Dear colleague,

A degenerate electronic state with strong quadratic Jahn--Teller coupling can have a nondegenerate lowest vibronic level. I shall derive a criterion for this from the conical intersections of the potential and the signs that they attach to nuclear paths, and then show by direct diagonalisation that such a level occurs in a model.

\paragraph{The Hamiltonian.}
Take an isolated electronic doublet of a molecule with a threefold axis and vertical mirror planes, and one doubly degenerate vibration of mass $M$ with coordinates $x=\rho\cos\phi$, $y=\rho\sin\phi$. Spin--orbit coupling, overall rotation and all other modes are left out. The electronic basis $|\pm\rangle$ is independent of the nuclear coordinates. The rotation $\phi\to\phi+2\pi/3$ multiplies $|\pm\rangle$ by $e^{\mp2\pi i/3}$. The reflection $\phi\to-\phi$ exchanges the two states, and so does time reversal.

Expand the potential matrix to second order. Time reversal makes its diagonal elements equal, and the rotation restricts them to a constant, which I set to zero, plus $K\rho^2/2$. The element $w=\langle-|H|+\rangle$ must acquire the factor $e^{4\pi i/3}$ under the rotation. The monomials that do so are $\rho e^{-i\phi}$ and $\rho^2e^{2i\phi}$, and the reflection makes their coefficients real. Hence
\begin{equation}
H=-\frac{\hbar^2}{2M}\nabla^2+\frac{K\rho^2}{2}
+\begin{pmatrix}0&w^*\\ w&0\end{pmatrix},
\qquad w=F\rho e^{-i\phi}+G\rho^2e^{2i\phi}.
\label{ham}
\end{equation}
The shift $\phi\to\phi+\pi$ reverses $F$, and a sign change of $|-\rangle$ reverses both $F$ and $G$, so I take both positive. I call a level A (singlet) if it is invariant under the rotation, and E (doublet) if its two states acquire $e^{\pm2\pi i/3}$. The eigenvalues of the potential matrix are
\begin{equation}
U_\pm=\frac{K\rho^2}{2}\pm|w|,\qquad
|w|=\rho\sqrt{F^2+G^2\rho^2+2FG\rho\cos3\phi}.
\label{surf}
\end{equation}
At large $\rho$ the leading term of $U_-$ is $(K/2-G)\rho^2$, so I assume $G<K/2$ to keep the nuclei bound.

\paragraph{Four intersections.}
The surfaces touch where $w=0$. With $\rho_c=F/G$ we can factor $w$ in two ways:
\begin{equation}
w=F\rho e^{-i\phi}\Bigl(1+\frac{\rho}{\rho_c}e^{3i\phi}\Bigr)
=G\rho^2e^{2i\phi}\Bigl(1+\frac{\rho_c}{\rho}e^{-3i\phi}\Bigr).
\label{fact}
\end{equation}
The zeros are therefore the origin and the three points
\begin{equation}
\rho=\rho_c,\qquad \phi=\pi/3,\ \pi,\ 5\pi/3 .
\end{equation}
In Cartesian form $w=F(x-iy)+G(x+iy)^2$. Near the origin the first term dominates and the gap is $2F\rho$. Near the zero at $\phi=\pi$, put $x=-\rho_c+\xi$ and $y=\eta$. To first order,
\begin{equation}
w=-F(\xi+3i\eta),\qquad U_+-U_-=2F\sqrt{\xi^2+9\eta^2}.
\label{local}
\end{equation}
The gap opens linearly in every direction. By symmetry the same holds at the other two zeros, so all four are conical intersections.

\paragraph{Winding numbers and signs.}
Write $w=|w|e^{i\alpha}$. The electronic state of the lower surface is
\begin{equation}
|\psi\rangle=\frac{1}{\sqrt2}\bigl(e^{-i\alpha/2}|+\rangle-e^{i\alpha/2}|-\rangle\bigr),
\label{state}
\end{equation}
as you can verify by multiplying it by the matrix in \eqref{ham}. Differentiation gives $\langle\psi|\nabla\psi\rangle=0$ and $\langle\nabla\psi|\cdot|\nabla\psi\rangle=|\nabla\alpha|^2/4$. The first relation means that following $\alpha$ continuously transports the state without any additional phase. If $\alpha$ grows by $2\pi\nu$ around a closed counterclockwise loop, $|\psi\rangle$ returns multiplied by $(-1)^\nu$.

On a circle with $\rho<\rho_c$, the first bracket in \eqref{fact} has a positive real part and cannot wind around zero, so the factor $e^{-i\phi}$ fixes $\nu$. For $\rho>\rho_c$ the same holds for the second bracket, and $e^{2i\phi}$ fixes $\nu$. Thus
\begin{equation}
\nu=-1\quad(\rho<\rho_c),\qquad \nu=+2\quad(\rho>\rho_c).
\end{equation}
This agrees with \eqref{local}: each outer intersection contributes $+1$, and $-1+3=2$. The electronic state changes sign on an inner loop and keeps its sign on a loop around all four intersections.

\paragraph{The minima.}
At fixed $\rho$, the surface $U_-$ is lowest where $\cos3\phi=1$. There $U_-=(K/2-G)\rho^2-F\rho$, so three minima lie at $\phi=0,\ 2\pi/3,\ 4\pi/3$, with
\begin{equation}
\rho_0=\frac{F}{K-2G},\qquad U_0=-\frac{F^2}{2(K-2G)}.
\end{equation}
The condition $\rho_0>\rho_c$ reads $G>K-2G$. The minima thus lie outside the circle of intersections for
\begin{equation}
K/3<G<K/2 .
\label{window}
\end{equation}

The ray $\phi=\pi/3$ separates two neighbouring wells. On it $U_-$ is a maximum with respect to $\phi$ and equals $K\rho^2/2-\rho|F-G\rho|$. Inside the intersection this has a radial minimum at $\rho=F/(K+2G)$, a saddle point of energy $-F^2/[2(K+2G)]$. Outside, it rises monotonically from the positive value $KF^2/(2G^2)$. The inner route therefore has the lower barrier. The straight line between the minima, however, meets the ray at $\rho_0/2$, which is outside the intersection once $G/K>2/5$. The outer route is then the shorter one, and we have to weigh the two.

\paragraph{Nuclear motion.}
Choose the branch of $\alpha$ from the second form of \eqref{fact}:
\begin{equation}
\alpha=2\phi+\operatorname{Arg}\Bigl(1+\frac{\rho_c}{\rho}e^{-3i\phi}\Bigr),
\end{equation}
where $\operatorname{Arg}$ is the principal value. It jumps by $2\pi$ where the bracket is negative, that is, on the three segments joining the origin to the outer intersections. The state \eqref{state} changes sign across these three cuts and is continuous elsewhere. The rotation adds $4\pi/3$ to $\alpha$, which multiplies the components of $|\psi\rangle$ by $e^{\mp2\pi i/3}$, just as it does the basis states. A product $\chi|\psi\rangle$ is therefore a singlet if the nuclear function $\chi$ is invariant under the rotation.

My next premise is adiabatic motion, $|\Psi\rangle=\chi|\psi\rangle$, with the upper surface dropped. Projecting \eqref{ham} on $|\psi\rangle$ and using the two derivative relations gives
\begin{equation}
H_{\rm ad}=-\frac{\hbar^2}{2M}\nabla^2+U,\qquad
U=U_-+\frac{\hbar^2|\nabla\alpha|^2}{8M},
\end{equation}
where $\nabla\alpha$ excludes the jumps. For $|\Psi\rangle$ to be continuous, $\chi$ must change sign across each cut.

Let $R_0$ and $R_1$ be the minima at $\phi=0$ and $2\pi/3$. By the Feynman--Kac formula, the imaginary-time propagator between them is a sum over paths $R(\tau')$ of duration $\tau$. Each path has the positive weight $e^{-S/\hbar}$, with $S=\int_0^\tau(M\dot R^2/2+U)\,d\tau'$, and the boundary condition adds a factor $-1$ for every crossing of a cut. Collecting the paths with even and odd numbers of crossings,
\begin{equation}
\mathcal G(\tau)=\langle R_1|e^{-\tau H_{\rm ad}/\hbar}|R_0\rangle
=P_{\rm even}-P_{\rm odd},
\label{paths}
\end{equation}
where both terms are positive.

The same propagator is a sum over eigenstates. Each can be chosen with $\chi(R_1)=\lambda\chi(R_0)$ and $\lambda^3=1$, and contributes $\lambda|\chi(R_0)|^2e^{-E\tau/\hbar}$. A singlet has $\lambda=1$. The two states of a doublet together give $2\cos(2\pi/3)=-1$. Suppose that the lowest level is one singlet or one doublet and does not vanish at the minima. It dominates at large $\tau$, so it is a singlet if and only if $P_{\rm even}>P_{\rm odd}$ in that limit.

\paragraph{Hopping between deep wells.}
To turn this criterion into a splitting, assume deep wells, separated by barriers much higher than the zero-point energy in a well. I take the three lowest states to be spanned by real orthonormal functions, one localised in each well, which the rotation carries into one another, and all other states to lie higher by much more than the splitting. Symmetry leaves one well energy $E_w$ and one hopping amplitude $t$:
\begin{equation}
H_3=\begin{pmatrix}E_w&-t&-t\\-t&E_w&-t\\-t&-t&E_w\end{pmatrix}.
\end{equation}
The vector $(1,1,1)$ is the singlet, with $E_A=E_w-2t$. The vectors orthogonal to it form the doublet, with $E_E=E_w+t$. Choose $\tau$ long enough for the higher states to have died out, but with $|t|\tau\ll\hbar$. Then
\begin{equation}
\mathcal G=\frac{C}{3}\bigl(e^{-E_A\tau/\hbar}-e^{-E_E\tau/\hbar}\bigr)
\simeq Ce^{-E_w\tau/\hbar}\,\frac{t\tau}{\hbar},
\end{equation}
where $C$ is the squared well function at its minimum.

The term linear in $t$ describes a single passage, which I take to run through the ray $\phi=\pi/3$ between the two wells. A path passing outside the intersection crosses the cut an even number of times, and a path passing inside crosses it an odd number of times. Dividing $P_{\rm even}$ and $P_{\rm odd}$ by $Ce^{-E_w\tau/\hbar}\tau/\hbar$ thus defines positive hopping amplitudes $t_{\rm out}$ and $t_{\rm in}$. Equation \eqref{paths} gives $t=t_{\rm out}-t_{\rm in}$, and so
\begin{equation}
\Delta\equiv E_E-E_A=3\,(t_{\rm out}-t_{\rm in}).
\end{equation}
The doublet is lowest when inner hopping prevails, and the singlet is lowest when outer hopping prevails. At $t_{\rm out}=t_{\rm in}$ the two routes cancel and the levels cross.

\paragraph{A numerical illustration.}
For your $\tilde A\,{}^2E''$ state of NO$_3$, consider a model $D_{3h}$ radical with an $E''$ doublet coupled to one $e'$ mode. Its parameters are assumed, so the numbers belong to the model and not to NO$_3$. Put $\omega=\sqrt{K/M}$ and $\ell=\sqrt{\hbar/M\omega}$, and quote energies as wavenumbers. I assume $\hbar\omega=500$~cm$^{-1}$, $F=0.05\,\hbar\omega/\ell$, and four values of $G/K$. These assumed ratios are 0.30, 0.40, 0.45 and 0.48.

At the largest ratio the well depth $|U_0|$ is 15.6~cm$^{-1}$, less than the radial zero-point energy $\tfrac12\hbar\sqrt{(K-2G)/M}$ of 50~cm$^{-1}$. I therefore diagonalise \eqref{ham} directly, without the deep-well or adiabatic premises. Inserting $|\Psi\rangle=\sum_m e^{im\phi}(u_m|+\rangle+v_m|-\rangle)$ gives
\begin{equation}
\begin{aligned}
(h_m-E)u_m+F\rho\,v_{m-1}+G\rho^2v_{m+2}&=0,\\
(h_m-E)v_m+F\rho\,u_{m+1}+G\rho^2u_{m-2}&=0,
\end{aligned}
\end{equation}
where $h_m$ is the radial Hamiltonian of the uncoupled oscillator with angular momentum $m$. One doublet component contains the $u_m$ with $m\equiv0$ and the $v_m$ with $m\equiv2$ modulo 3. The singlets contain the $u_m$ with $m\equiv2$, and $v_{-m}=\mp u_m$. After alternate amplitudes are reversed in sign, the two singlet problems differ just in the term $\mp G\rho^2$ acting on $u_{-1}$, so the upper sign gives the lower level.

I expand in normalised radial oscillator functions $f_{nl}$, with $l=|m|$ and basis length $b=1.4\,\ell$. The matrix elements follow from
\begin{equation}
\begin{aligned}
\rho f_{nl}&=b\bigl(\sqrt{n+l+1}\,f_{n,l+1}+\sqrt n\,f_{n-1,l+1}\bigr),\\
h_mf_{nl}&=\hbar\omega\Bigl[(2n+l+1)\frac{\ell^2}{b^2}
+\Bigl(1-\frac{\ell^4}{b^4}\Bigr)\frac{\rho^2}{2\ell^2}\Bigr]f_{nl}.
\end{aligned}
\end{equation}
With $n\le9$ and $|m|\le8$, the lowest levels, in cm$^{-1}$ above the central intersection, are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$G/K$ & $\rho_c/\ell$ & $\rho_0/\ell$ & $E_E$ & $E_A$ & $\Delta$\\
\hline
0.30 & 0.167 & 0.125 & 443.8 & 629.6 & $-185.8$\\
0.40 & 0.125 & 0.250 & 375.2 & 442.9 & $-67.8$\\
0.45 & 0.111 & 0.500 & 299.8 & 309.1 & $-9.3$\\
0.48 & 0.104 & 1.250 & 196.8 & 184.5 & $12.3$\\
\hline
\end{tabular}
\end{center}

Reducing the basis to $n\le7$ and $|m|\le7$ changes the last value of $\Delta$ by 0.10~cm$^{-1}$. In the second and third rows the minima already lie outside the intersections, yet the doublet is lowest, so condition \eqref{window} alone does not produce a singlet ground state. The splitting passes through zero at $G/K=0.459$, and at $G/K=0.48$ the singlet lies 12.3~cm$^{-1}$ below the doublet.

Repeating the diagonalisation between the tabulated ratios, with $\hbar\omega=500$~cm$^{-1}$ and $F=0.05\,\hbar\omega/\ell$ held fixed, gives the plotted splitting $\Delta$ as a function of $G/K$. It is still negative at $G/K=1/3$, where the minima move outside the circle of intersections, and at $G/K=2/5$, where the outer route becomes the shorter one. The singlet is lowest only where the curve lies above the line $\Delta=0$, beyond $G/K=0.459$.

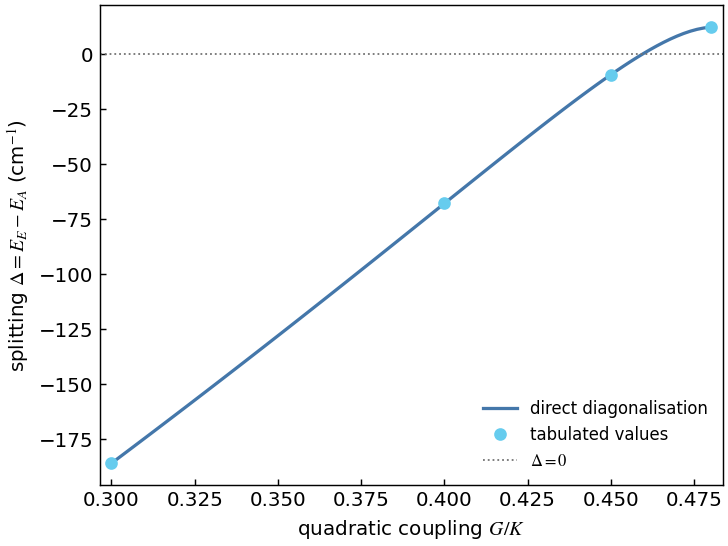

With best wishes.